# How deep does a passivating radical protect the wall of a narrow hole?

**Question.** I model sulfur-bearing radicals entering a cylindrical hole of diameter $d=$ 60 nm in a carbon hard mask. The wall takes up a radical with an assumed probability $s=$ 0.01 per hit and otherwise re-emits it diffusely. The flux entering the mouth is an assumed factor 10 above the minimum flux the wall needs. I have the formula $z_c=(d/\sqrt{3s})\ln(G_0/G_c)$. Where does it come from, how does it scale, and what replaces it when $s$ or $G_0/G_c$ becomes large?

**Answer.** The formula is the small-$s$ limit for a deep hole. It gives $z_c=$ 798 nm for your model. At very large $G_0/G_c$ the logarithm gives way to a cube root, because radicals in direct flight outlast those that diffuse.

## Premises and dimensional analysis

$G(z)$ is the number of radicals striking unit wall area per unit time at depth $z$, whether or not they stick. $G_0$ is the isotropic flux entering through the mouth, and the wall is protected where $G\ge G_c$. The state is steady, $s$ is constant, re-emission follows the cosine law, and radicals do not collide in the gas inside the hole.

The available quantities are $d$, the hole depth $L$, the mean free path $\ell$, the speed $\bar v$, $s$, $G_0$ and $G_c$. The paths are straight and the wall loss is linear, so $\bar v$ drops out of the steady flux ratio. Hence

$$\frac{z_c}{d}=f\!\left(s,\;r,\;\frac Ld,\;\frac{\ell}{d}\right),\qquad r=\frac{G_0}{G_c}.$$

For a gas of like hard spheres $\ell=k_BT/(\sqrt2\,\sigma p)$. With 3 Pa, 300 K and an assumed cross-section $\sigma=$ 0.5 nm², $\ell=$ 1.95 mm. This is more than a hundred times every depth computed below, so I take $\ell\to\infty$. For a deep hole, $L\to\infty$, two numbers remain, $s$ and $r$. At fixed $s$ and $r$ the protected depth is proportional to $d$: the protected *aspect ratio* is fixed.

## The flight kernel

Let $x=z/d$ and $g=G/G_0$. Two wall points separated by $x$ along the axis and by azimuth $\varphi$ lie at distance $d\sqrt{x^2+\sin^2(\varphi/2)}$. The cosine at each end is $\sin^2(\varphi/2)/\sqrt{x^2+\sin^2(\varphi/2)}$. Integrating the cosine law over azimuth gives the probability density for the axial length of one flight:

$$K(x)=\frac1{2\pi}\int_0^{2\pi}\frac{\sin^4(\varphi/2)\,d\varphi}{[x^2+\sin^2(\varphi/2)]^2}=1-\frac{x(x^2+\tfrac32)}{(x^2+1)^{3/2}}\quad(x>0).$$

It is even in $x$ and has unit area. Two more properties are needed below:

$$\int_{-\infty}^{\infty}x^2K\,dx=\frac23,\qquad K\to\frac{3}{8x^4}\quad(x\to\infty).$$

An isotropic flux at the mouth acts like a continuation of the tube with uniform wall flux $G_0$. Its direct contribution is therefore

$$F(x)=\int_x^\infty K\,dx'=\frac{x^2+\frac12}{\sqrt{x^2+1}}-x .$$

The wall flux in a deep hole obeys

$$g(x)=F(x)+(1-s)\int_0^\infty K(|x-x'|)\,g(x')\,dx'. \tag{1}$$

## Small $s$: the logarithm

When $g$ varies slowly over one diameter, the integral away from the mouth is $g+\tfrac13g''$ to leading order, since half the second moment is $\tfrac13$. Equation (1) then becomes $g''=3s\,g$, and the decaying solution is

$$g=e^{-z/\lambda},\qquad \lambda=\frac{d}{\sqrt{3s}},\qquad z_c=\lambda\ln r .\tag{2}$$

The amplitude 1 follows from the mouth result below. A random walk gives the same length: in a tube without ends a radical emitted from the wall makes on average $1/s$ flights before it sticks, each with mean square axial displacement $2d^2/3$, and $\lambda^2$ is half the product.

For your numbers $\lambda=$ 346 nm, more than five diameters. Halving $s$ lengthens $z_c$ by $\sqrt2$. Doubling $r$ adds $\lambda\ln2=$ 240 nm, as long as (2) holds.

## The correction at the mouth

The wall flux at the very edge can be found for any $0<s<1$. Write $g_0=g(0)$ and $P=\int_0^\infty Kg\,dx$. At $x=0$, equation (1) reads $g_0=\tfrac12+(1-s)P$. Differentiating (1) and integrating by parts gives

$$g'=-[1-(1-s)g_0]K+(1-s)\int_0^\infty K(|x-x'|)\,g'(x')\,dx'.$$

Multiply by $g$ and integrate over $x$. Because $K$ is symmetric, (1) turns the double integral into $\int g'(g-F)\,dx$. What remains is

$$\int_0^\infty g'F\,dx=-[1-(1-s)g_0]P .$$

By parts, the left side is also $-g_0/2+P$. Eliminating $P$ yields $(1-s)g_0^2-2g_0+1=0$, whose root below 1 is

$$\frac{G(0)}{G_0}=\frac1{1+\sqrt s}=1-\sqrt s+\dots \tag{3}$$

So $g_0\to1$ as $s\to0$, which fixes the amplitude in (2). Your model has $g_0=$ 0.909.

Equation (3) also makes the bracket in the equation for $g'$ equal to $\sqrt s$. Its source is then negative, and repeated substitution gives $g'<0$ everywhere. The flux is highest at the edge, so **no part of the wall is protected unless $r>1+\sqrt s$**.

For $r$ near 1, (2) expands to $z_c=\lambda(r-1)[1-\tfrac12(r-1)+\dots]$. This needs $z_c\gg d$, or $r-1\gg\sqrt{3s}$. The low-$r$ crossover is therefore at $r-1\sim\sqrt{3s}=$ 0.173.

## Large $s$: line of sight

At $s=1$ equation (1) reduces to $g=F$. The two ends of the range of $r$ are

- just above $r=2$: $F=\tfrac12-x+\dots$, so $z_c\approx d\,(\tfrac12-1/r)$;
- $r\gg8$: $F=\frac1{8x^3}(1-\frac1{x^2}+\dots)$, so with $\rho=(r/8)^{1/3}$

$$z_c\approx d\left(\rho-\frac1{3\rho}\right).$$

With your $r$, solving $F(x)=1/r$ gives $z_c=$ 45 nm at $s=1$.

The first correction below $s=1$ comes from radicals that bounce once:

$$g=F+(1-s)\int_0^\infty K(|x-x'|)F(x')\,dx'+\dots$$

At the edge the integral is $-\int FF'dx=F(0)^2/2=\tfrac18$, so $g_0=\tfrac12+\tfrac18(1-s)+\dots$, in agreement with (3).

The two regimes meet where the diffusive length has shrunk to one diameter. Setting $\lambda=d$ gives $s=\tfrac13$.

## Large $r$: the cube root

An exponential cannot continue forever, because $K$ has a power-law tail. Take $x\gg1$ and $z\gg\lambda$. The integral in (1) then has two leading parts. Wall near $x$ contributes $g(x)$, and wall near the mouth contributes $K(x)M$ with $M=\int_0^\infty g\,dx$. Hence

$$s\,g\approx\frac1{8x^3}\left[1+\frac{3(1-s)M}{x}\right],$$

$$z_c\approx d\left[\left(\frac{r}{8s}\right)^{1/3}+(1-s)M\right].\tag{4}$$

The correction moves the apparent source inward by $(1-s)M$ diameters. From (2), $M\approx1/\sqrt{3s}$ for small $s$. For $s\to1$, $M\to\int_0^\infty F\,dx=\tfrac14$.

For small $s$, I define the crossover by equating $e^{-z/\lambda}$ with the leading tail $1/(8sx^3)$. With $y=z/\lambda$,

$$y^3e^{-y}=\tfrac38\sqrt{3s}\quad\text{(larger root }y_*),\qquad r_*=e^{y_*}.\tag{5}$$

At what flux ratio does the cube root take over from the logarithm? The plot shows $\lambda\ln r$ and the leading term of (4), $d(r/8s)^{1/3}$, against $r$ for a deep hole with $d=$ 60 nm and $s=$ 0.01. The curves cross at $r_*=$ 1.31 × 10⁴, far above your $r=$ 10, and beyond the crossing the cube root gives the greater depth.

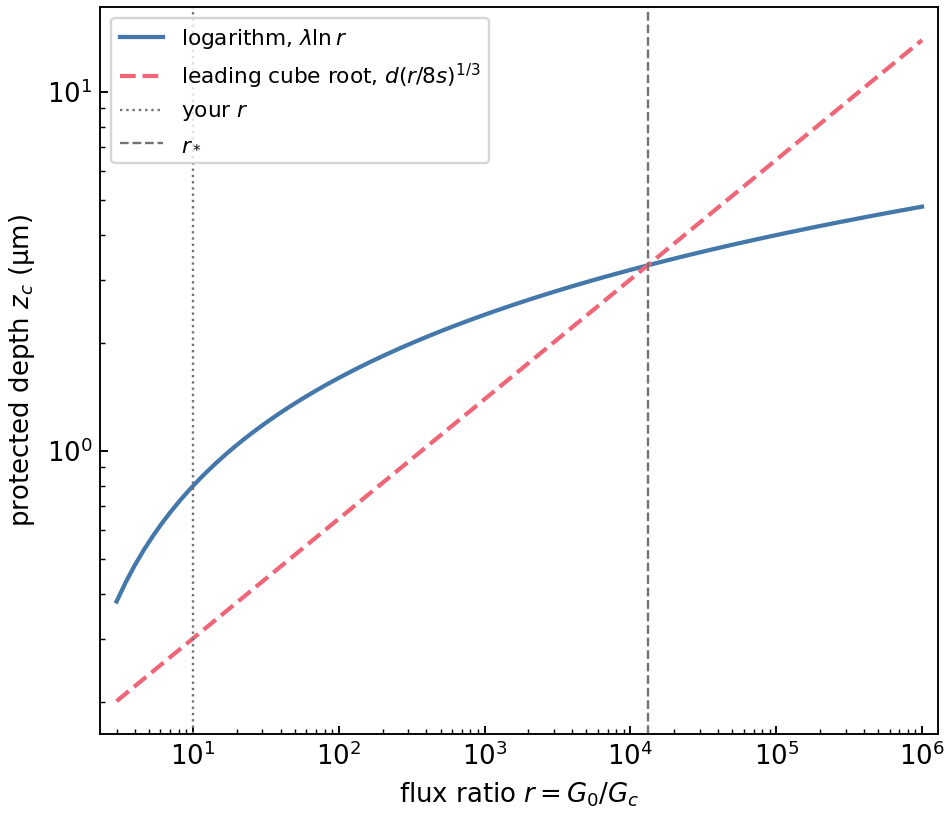

| assumed $s$ | $\lambda$ (nm) | $\lambda\ln r$ (nm) | $y_*$ | $\lambda y_*$ (µm) | $r_*$ |
|---|---|---|---|---|---|
| 0.001 | 1100 | 2520 | 11.1 | 12.2 | 6.67 × 10⁴ |
| 0.003 | 632 | 1460 | 10.3 | 6.54 | 3.11 × 10⁴ |
| 0.01 | 346 | 798 | 9.48 | 3.28 | 1.31 × 10⁴ |

Your $r$ lies below $r_*$ in every row, so the logarithm is the branch to use. For contrast, take an assumed $r=$ 10⁶ at $s=$ 0.01. The logarithm would give 4.79 µm, while (4) gives 14.3 µm.

## Finite hole depth

Let the hole end at $L\gg d$ in a bottom that takes up no radicals. For small $s$, $g''=3sg$ with zero slope at the bottom gives

$$g=\frac{\cosh[(L-z)/\lambda]}{\cosh(L/\lambda)} .$$

The lowest flux is at the bottom, so the whole wall is protected when

$$L\le L_{\max}=\lambda\,\operatorname{arcosh}r .$$

Its limits are $\lambda\sqrt{2(r-1)}\,[1-(r-1)/12]$ for $r\to1$ and $\lambda[\ln(2r)-1/(4r^2)]$ for $r\gg1$. Here $L_{\max}=$ 1040 nm, which exceeds $z_c$ because radicals returning from the bottom add to the flux.

For $L$ well beyond $L_{\max}$, expanding in the returning wave gives

$$z_c\approx\lambda\left[\ln r+(r^2-1)e^{-2L/\lambda}\right].$$

The crossover between a closed and an effectively endless hole is thus at $L\sim L_{\max}$, not at $L\sim\lambda$, when $r$ is large.

## If the wall needs uptake instead of arrival

Suppose the requirement is a minimum *absorbed* flux $A_c$, so that $G_c=A_c/s$. With $q=G_0/A_c\gg1$, equation (2) becomes

$$z_c=\frac{d}{\sqrt{3s}}\ln(sq).$$

Lower $s$ now carries radicals deeper but makes each arrival less useful. Setting the derivative with respect to $s$ to zero gives $\ln(sq)=2$, hence

$$s_{\rm opt}=\frac{e^2}{q},\qquad z_{\max}=\frac{2d}{\sqrt3\,e}\sqrt q .$$

Your $s$ and $r$ correspond to $q=r/s=$ 1000. Then $s_{\rm opt}=$ 0.00739 and $z_{\max}=$ 806 nm.

## Summary of the regimes

| regime (deep hole, arrival criterion) | protected depth |
|---|---|
| $r\le1+\sqrt s$ | none |
| $s\ll1$, $\sqrt{3s}\ll r-1$, $r\ll r_*$ | $(d/\sqrt{3s})\ln r$ |
| $s\ll1$, $r\gg r_*$ | $d\,[(r/8s)^{1/3}+1/\sqrt{3s}]$ |
| $s=1$, $r\gg8$ | $d\,[\rho-1/(3\rho)]$, $\rho=(r/8)^{1/3}$ |

Your case belongs to the second row: the wall of a deep hole is protected down to 798 nm, an aspect ratio of 13.3.